Dear colleague,

The photons you can see from a fermion--antifermion atom are restricted in number and polarisation by its space parity $P$ and its charge-conjugation parity $C$. I derive both from the field operators, deduce the selection rules, and apply them to the $2P$ levels of positronium.

I assume an atom at rest, free of external fields and governed by the quantum electrodynamics of one Dirac field of mass $m$, with no other interaction. I set $\hbar=c=1$, use Heaviside--Lorentz units with $\alpha=e^2/4\pi$ and the metric $(+,-,-,-)$, and give the fermion the charge $-e$. In Coulomb gauge the Hamiltonian is
\begin{equation}
H=H_0-\int d^3x\,\mathbf j\cdot\mathbf A+\frac12\int d^3x\,d^3y\,\frac{j^0(\mathbf x)\,j^0(\mathbf y)}{4\pi|\mathbf x-\mathbf y|},\qquad
j^\mu=-e:\!\psi^\dagger\gamma^0\gamma^\mu\psi\!:\,,
\label{ham}
\end{equation}
where $H_0$ sums the energies of the free quanta and the colons denote normal ordering. I write $\mathcal P$ and $\mathcal C$ for the unitary operators with eigenvalues $P$ and $C$, and take the vacuum to be invariant under both.

The fields are
\begin{equation}
\psi(\mathbf x)=\sum_s\int\frac{d^3p}{(2\pi)^3\sqrt{2E}}\left[b_s(\mathbf p)\,u_s(\mathbf p)\,e^{i\mathbf p\cdot\mathbf x}+d_s^\dagger(\mathbf p)\,v_s(\mathbf p)\,e^{-i\mathbf p\cdot\mathbf x}\right],
\label{psi}
\end{equation}
\begin{equation}
\mathbf A(\mathbf x)=\int\frac{d^3k}{(2\pi)^3\sqrt{2k}}\left[\mathbf a(\mathbf k)\,e^{i\mathbf k\cdot\mathbf x}+\mathbf a^\dagger(\mathbf k)\,e^{-i\mathbf k\cdot\mathbf x}\right],
\end{equation}
with $E=\sqrt{m^2+\mathbf p^2}$, $\mathbf k\cdot\mathbf a=0$, and $s=\pm\frac12$ the rest-frame spin along a fixed $z$ axis. The fermion and antifermion creation operators $b^\dagger$ and $d^\dagger$ anticommute; the photon creation operators commute.

I use the Dirac representation, in which $\gamma^0=\mathrm{diag}(1,1,-1,-1)$ and $\gamma^i$ has the upper right block $\sigma_i$ and the lower left block $-\sigma_i$. The matrix $K=i\gamma^2$ is real and symmetric, and $KK=1$. It anticommutes with the real matrices $\gamma^0,\gamma^1,\gamma^3$ and commutes with the imaginary matrix $\gamma^2$. Since $\gamma^0\gamma^\mu$ is Hermitian, it follows that
\begin{equation}
K\gamma^{\mu*}K=-\gamma^\mu,\qquad K\gamma^0\gamma^\mu K=(\gamma^0\gamma^\mu)^*=(\gamma^0\gamma^\mu)^T.
\label{kid}
\end{equation}
With $\chi_s$ the two-component basis spinors, I choose
\begin{equation}
u_s(\mathbf p)=\sqrt{E+m}\begin{pmatrix}\chi_s\\[2pt] \dfrac{\boldsymbol\sigma\cdot\mathbf p}{E+m}\,\chi_s\end{pmatrix},\qquad v_s(\mathbf p)=Ku_s^*(\mathbf p).
\label{spinors}
\end{equation}
Conjugating $(\gamma^\mu p_\mu-m)u_s=0$ and multiplying by $K$ gives $(\gamma^\mu p_\mu+m)v_s=0$, so $v_s$ is an antifermion spinor.

Consider first space inversion, defined by $\mathcal P\psi(\mathbf x)\mathcal P^{-1}=\gamma^0\psi(-\mathbf x)$ and $\mathcal P\mathbf A(\mathbf x)\mathcal P^{-1}=-\mathbf A(-\mathbf x)$. Equation \eqref{spinors} gives $\gamma^0u_s(\mathbf p)=u_s(-\mathbf p)$. Because $\gamma^0$ is real and anticommutes with $K$, it also gives $\gamma^0v_s(\mathbf p)=-v_s(-\mathbf p)$. Reversing the integration momenta and comparing coefficients, I find
\begin{equation}
\mathcal P:\quad b_s^\dagger(\mathbf p)\to b_s^\dagger(-\mathbf p),\qquad d_s^\dagger(\mathbf p)\to-d_s^\dagger(-\mathbf p),\qquad \mathbf a^\dagger(\mathbf k)\to-\mathbf a^\dagger(-\mathbf k).
\label{pmodes}
\end{equation}
Fermion and antifermion thus have opposite intrinsic parity. As $\gamma^0$ anticommutes with $\gamma^i$, the current transforms as $j^0(\mathbf x)\to j^0(-\mathbf x)$ and $\mathbf j(\mathbf x)\to-\mathbf j(-\mathbf x)$. Each term of \eqref{ham} is unchanged, so $[\mathcal P,H]=0$.

Next I define charge conjugation by
\begin{equation}
\mathcal C:\quad b_s^\dagger(\mathbf p)\to d_s^\dagger(\mathbf p),\qquad d_s^\dagger(\mathbf p)\to b_s^\dagger(\mathbf p),\qquad \mathbf a^\dagger(\mathbf k)\to-\mathbf a^\dagger(\mathbf k).
\label{cmodes}
\end{equation}
Since $Ku_s^*=v_s$ and $Kv_s^*=u_s$, the field \eqref{psi} goes into $K\psi^*$, where $\psi^*$ is the column of adjoint operators. By \eqref{kid},
\begin{equation}
\mathcal Cj^\mu\mathcal C^{-1}=-e:\!\psi^T(\gamma^0\gamma^\mu)^T\psi^*\!:\;=+e:\!\psi^\dagger\gamma^0\gamma^\mu\psi\!:\;=-j^\mu,
\end{equation}
the sign arising from the exchange of two fermion fields inside the normal product. The minus sign assigned to the photon in \eqref{cmodes} is therefore the one that keeps $\mathbf j\cdot\mathbf A$ invariant. The Coulomb term is quadratic in $j^0$, and $H_0$ is symmetric in $b$ and $d$, so $[\mathcal C,H]=0$.

Two facts let me apply these rules to a pair. First, a spinor rotation matrix $U$ is the exponential of a real combination of products $\gamma^i\gamma^j$, so \eqref{kid} gives $KU^*K=U$. Hence $K\psi^*$ rotates like $\psi$, and the spin labels of $b^\dagger$ and $d^\dagger$ can be coupled with the same Clebsch--Gordan coefficients as two ordinary spins. Second, an extra phase $\eta$ in the transformation of $\psi$, under either operation, multiplies the image of $b^\dagger$ by $\eta^*$ and that of $d^\dagger$ by $\eta$. It cancels in $b^\dagger d^\dagger$, so the results below do not depend on this convention.

A pair with orbital angular momentum $L$, total spin $S$, and total angular momentum $J$ with projection $M$ is the state
\begin{equation}
|\Phi\rangle=\sum_{s,s'}\int d^3p\;\Phi_{ss'}(\mathbf p)\,b_s^\dagger(\mathbf p)\,d_{s'}^\dagger(-\mathbf p)|0\rangle,
\end{equation}
\begin{equation}
\Phi_{ss'}(\mathbf p)=f(|\mathbf p|)\sum_{m_L,m_S}\langle Lm_L\,Sm_S|JM\rangle\,Y_{Lm_L}(\hat{\mathbf p})\,X^{Sm_S}_{ss'},
\end{equation}
where $f$ is any normalisable radial function. The spherical harmonic obeys $Y_{Lm_L}(-\hat{\mathbf p})=(-1)^LY_{Lm_L}(\hat{\mathbf p})$. The spin function is antisymmetric for the singlet and symmetric for the triplet, so $X_{s's}=(-1)^{S+1}X_{ss'}$.

Under \eqref{pmodes} the operator product becomes $-b_s^\dagger(-\mathbf p)\,d_{s'}^\dagger(\mathbf p)$. Changing the integration variable to $-\mathbf p$ shows that
\begin{equation}
\mathcal P:\quad\Phi_{ss'}(\mathbf p)\to-\Phi_{ss'}(-\mathbf p)=-(-1)^L\,\Phi_{ss'}(\mathbf p).
\end{equation}
Under \eqref{cmodes} the product becomes $d_s^\dagger(\mathbf p)\,b_{s'}^\dagger(-\mathbf p)=-b_{s'}^\dagger(-\mathbf p)\,d_s^\dagger(\mathbf p)$. Reversing $\mathbf p$ and interchanging the names $s$ and $s'$ gives
\begin{equation}
\mathcal C:\quad\Phi_{ss'}(\mathbf p)\to-\Phi_{s's}(-\mathbf p)=-(-1)^L(-1)^{S+1}\,\Phi_{ss'}(\mathbf p).
\end{equation}
The eigenvalues are therefore
\begin{equation}
P=(-1)^{L+1},\qquad C=(-1)^{L+S},\qquad CP=(-1)^{S+1}.
\label{main}
\end{equation}
No expansion in the velocity has entered. The interaction adds components with photons and further pairs to an atomic level, but these carry the same $P$ and $C$, because $H$ commutes with both operators. Since $S$ is 0 or 1, the value of $CP$ identifies it, and $H$ cannot mix a singlet with a triplet.

Now let the atom annihilate. By \eqref{cmodes}, each photon contributes a factor $-1$ whatever its momentum and polarisation, so $N$ photons have $C=(-1)^N$. The time evolution commutes with $\mathcal C$, and a nonzero amplitude requires
\begin{equation}
(-1)^N=(-1)^{L+S},\qquad N\ge2.
\label{count}
\end{equation}
The bound follows from energy and momentum conservation: a single photon cannot carry the atom's rest energy with zero momentum. In the notation ${}^{2S+1}L_J$, a ${}^1S_0$ state thus annihilates into an even number of photons, and a ${}^3S_1$ state into an odd number $N\ge3$.

For two photons, parity and rotational invariance tell you more. The photons have momenta $\pm k\mathbf n$, with $\mathbf n$ a unit vector and $k$ half the rest energy of the atom. Their state is
\begin{equation}
\int d\Omega_{\mathbf n}\;T_{ij}(\mathbf n)\,a_i^\dagger(k\mathbf n)\,a_j^\dagger(-k\mathbf n)|0\rangle,
\end{equation}
where repeated Cartesian indices are summed and $T$ is transverse to $\mathbf n$ in both. The creation operators commute, so any part of $T$ that is odd under the combined exchange $i\leftrightarrow j$, $\mathbf n\to-\mathbf n$ integrates to zero. I may therefore impose
\begin{equation}
T_{ij}(\mathbf n)=T_{ji}(-\mathbf n).
\label{bose}
\end{equation}
Under $\mathcal P$ the two photon signs in \eqref{pmodes} cancel, and parity conservation requires
\begin{equation}
T_{ij}(-\mathbf n)=P\,T_{ij}(\mathbf n).
\label{tpar}
\end{equation}
Each transverse index carries angular momentum $\pm1$ about $\mathbf n$, so the four components of $T$ carry $+2$, $-2$, $0$ and $0$. The two with zero are invariant under rotations about $\mathbf n$; they are the unit tensor and the antisymmetric tensor of the transverse plane,
\begin{equation}
\Pi_{ij}=\delta_{ij}-n_in_j,\qquad \Lambda_{ij}=\epsilon_{ijl}\,n_l.
\end{equation}
An atom with $J=0$ or $J=1$ has no projection $\pm2$, so its $T$ is a combination of these two.

For $J=0$, rotational invariance gives $T=A\,\Pi+B\,\Lambda$ with constant $A$ and $B$. Both terms satisfy \eqref{bose}, but $\Pi$ is even in $\mathbf n$ and $\Lambda$ is odd. By \eqref{tpar}, $A=0$ for ${}^1S_0$, which has $P=-1$, and $B=0$ for ${}^3P_0$, which has $P=+1$. Suppose you analyse the photons along linear polarisations $\mathbf e_1$ and $\mathbf e_2$ that enclose an angle $\varphi$. The amplitude $e_{1i}T_{ij}e_{2j}$ is then proportional to $\mathbf n\cdot(\mathbf e_1\times\mathbf e_2)=\sin\varphi$ in the first case and to $\mathbf e_1\cdot\mathbf e_2=\cos\varphi$ in the second. Normalised over the four outcomes of two ideal two-channel analysers, the joint probabilities are
\begin{equation}
W({}^1S_0)=\tfrac12\sin^2\varphi,\qquad W({}^3P_0)=\tfrac12\cos^2\varphi.
\label{pol}
\end{equation}
The two photons from ${}^1S_0$ are orthogonally polarised, and those from ${}^3P_0$ have parallel polarisations.

The odd-parity level ${}^1S_0$ is compared with the even-parity level ${}^3P_0$ in the figure, which shows the joint probability $W$ for two ideal analysers against the angle $\varphi$ between them. With crossed analysers, $W$ reaches its maximum of $\frac12$ for ${}^1S_0$ and vanishes for ${}^3P_0$; with parallel analysers the roles are reversed. Either setting therefore lets you read off the parity of a $J=0$ atom, whereas at $\varphi=\pi/4$ and $3\pi/4$ the curves cross and the two levels give the same probability.

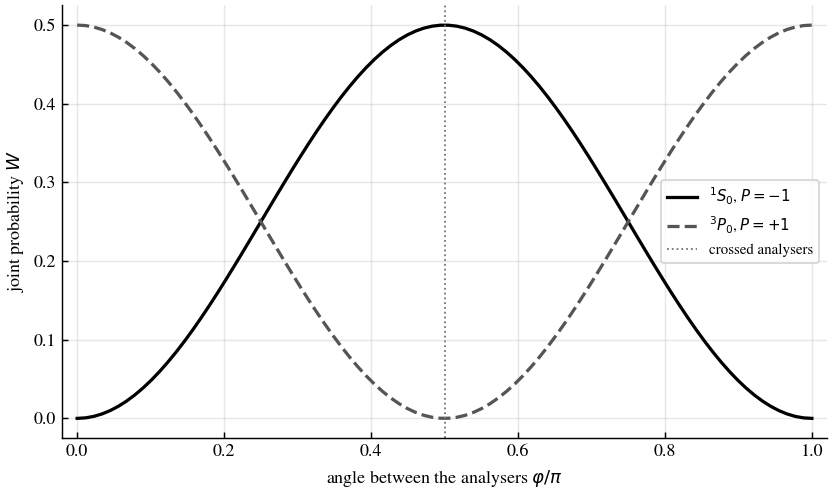

For $J=1$, the amplitude is linear in the polarisation vector $\boldsymbol\xi$ of the atom. The component with zero projection on $\mathbf n$ is $\boldsymbol\xi\cdot\mathbf n$, so
\begin{equation}
T=(\boldsymbol\xi\cdot\mathbf n)\,(A'\,\Pi+B'\,\Lambda)
\end{equation}
with constant $A'$ and $B'$. The prefactor is odd in $\mathbf n$, which makes $T_{ji}(-\mathbf n)=-T_{ij}(\mathbf n)$. Together with \eqref{bose} this forces $T=0$: a state with $J=1$ cannot decay into two photons, which is the Landau--Yang theorem. For ${}^3P_1$, where \eqref{count} demands even $N$, it follows that $N\ge4$.

For $J=2$, the atom is described by a symmetric traceless tensor $\xi_{kl}$. The choice $T_{ij}=\Pi_{ik}\,\xi_{kl}\,\Pi_{lj}$ is symmetric and even in $\mathbf n$. It satisfies \eqref{bose} and \eqref{tpar} with $P=+1$, so these symmetries leave two photons open to ${}^3P_2$.

The same quantum numbers govern transitions between levels. Emission of one photon, of any multipolarity, requires $C_f=-C_i$ for the final and initial levels. An electric dipole (E1) amplitude is a matrix element of
\begin{equation}
\mathbf D=\int d^3x\;\mathbf x\,j^0(\mathbf x).
\end{equation}
The transformations of $j^0$ make $\mathbf D$ odd under $\mathcal C$ and odd under $\mathcal P$, so it commutes with $\mathcal{CP}$. With \eqref{main},
\begin{equation}
\langle f|\mathbf D|i\rangle=(-1)^{S_f+S_i}\langle f|\mathbf D|i\rangle.
\end{equation}
An E1 transition therefore conserves $S$ and reverses both $P$ and $C$.

For your positronium levels, with the principal quantum number written first, the rules give the following table. A listed photon number is one that the symmetries above do not exclude.
\begin{center}
\begin{tabular}{lcccc}
\hline
Level & $J^{PC}$ & $CP$ & $N$ in annihilation & E1 decay to \\
\hline
$1\,{}^1S_0$ & $0^{-+}$ & $-1$ & $2,4,\dots$ & \\
$1\,{}^3S_1$ & $1^{--}$ & $+1$ & $3,5,\dots$ & \\
$2\,{}^1P_1$ & $1^{+-}$ & $-1$ & $3,5,\dots$ & $1\,{}^1S_0$ \\
$2\,{}^3P_0$ & $0^{++}$ & $+1$ & $2,4,\dots$ & $1\,{}^3S_1$ \\
$2\,{}^3P_1$ & $1^{++}$ & $+1$ & $4,6,\dots$ & $1\,{}^3S_1$ \\
$2\,{}^3P_2$ & $2^{++}$ & $+1$ & $2,4,\dots$ & $1\,{}^3S_1$ \\
\hline
\end{tabular}
\end{center}
The crossed transitions $2\,{}^1P_1\to1\,{}^3S_1$ and $2\,{}^3P_J\to1\,{}^1S_0$ join levels of equal $C$, so one-photon emission is forbidden for them in every multipole.

To put numbers to the allowed lines, I add the premises of nonrelativistic Coulomb motion and of the golden rule in the dipole approximation, without recoil. The reduced mass $m/2$ gives the Bohr radius $a=2/(m\alpha)$ and the binding energies $\alpha^2m/4$ and $\alpha^2m/16$ for the first two shells. The photon energy is then $\omega=3\alpha^2m/16$. The dipole operator becomes $\mathbf D=-e\mathbf r$, with $\mathbf r$ the position of the electron relative to the positron, and the radial functions are
\begin{equation}
R_{10}=\frac{2}{a^{3/2}}\,e^{-r/a},\qquad R_{21}=\frac{1}{2\sqrt6\,a^{3/2}}\,\frac ra\,e^{-r/2a}.
\end{equation}
Their dipole integral is
\begin{equation}
\rho=\int_0^\infty R_{10}R_{21}\,r^3dr=\frac{a}{\sqrt6}\int_0^\infty x^4e^{-3x/2}dx=\frac{2^7\sqrt6}{3^5}\,a.
\end{equation}
The angular integral $\int Y_{00}^*\,\hat{\mathbf r}\,Y_{1m_L}\,d\Omega$ is a vector of squared length $1/3$ for each $m_L$. For each final spin projection $m_S$, the single value $m_L=M-m_S$ contributes, and the squared Clebsch--Gordan coefficients sum to one. Hence $\sum_f|\langle f|\mathbf r|i\rangle|^2=\rho^2/3$ for every $S$, $J$ and $M$, and all four $2P$ levels have the E1 rate
\begin{equation}
\Gamma=\frac{4\alpha\omega^3}{3}\,\frac{\rho^2}{3}=\frac{2^7}{3^8}\,\alpha^5\,\frac{mc^2}{\hbar},
\end{equation}
with $\hbar$ and $c$ restored in the last form. For $mc^2$ = 511.0 keV and $1/\alpha$ = 137.036, the radius is 0.106 nm and the photon has an energy of 5.10 eV, or a wavelength of 243 nm. The rate is 0.313 ns$^{-1}$, and $1/\Gamma$ is 3.19 ns.

Suppose finally that you populate the twelve $2P$ substates equally, three singlet and nine triplet, and take this emission as the sole loss from them. Because it conserves $S$, the fractions of the atoms delivered to the two ground levels by the time $t$ are
\begin{equation}
w({}^1S_0)=\tfrac14\left(1-e^{-\Gamma t}\right),\qquad w({}^3S_1)=\tfrac34\left(1-e^{-\Gamma t}\right).
\end{equation}
At $t$ = 5 ns, 19.8\% of the atoms have reached $1\,{}^1S_0$, which annihilates into an even number of photons, orthogonally polarised when there are two, and 59.4\% have reached $1\,{}^3S_1$, which annihilates into an odd number, three or more.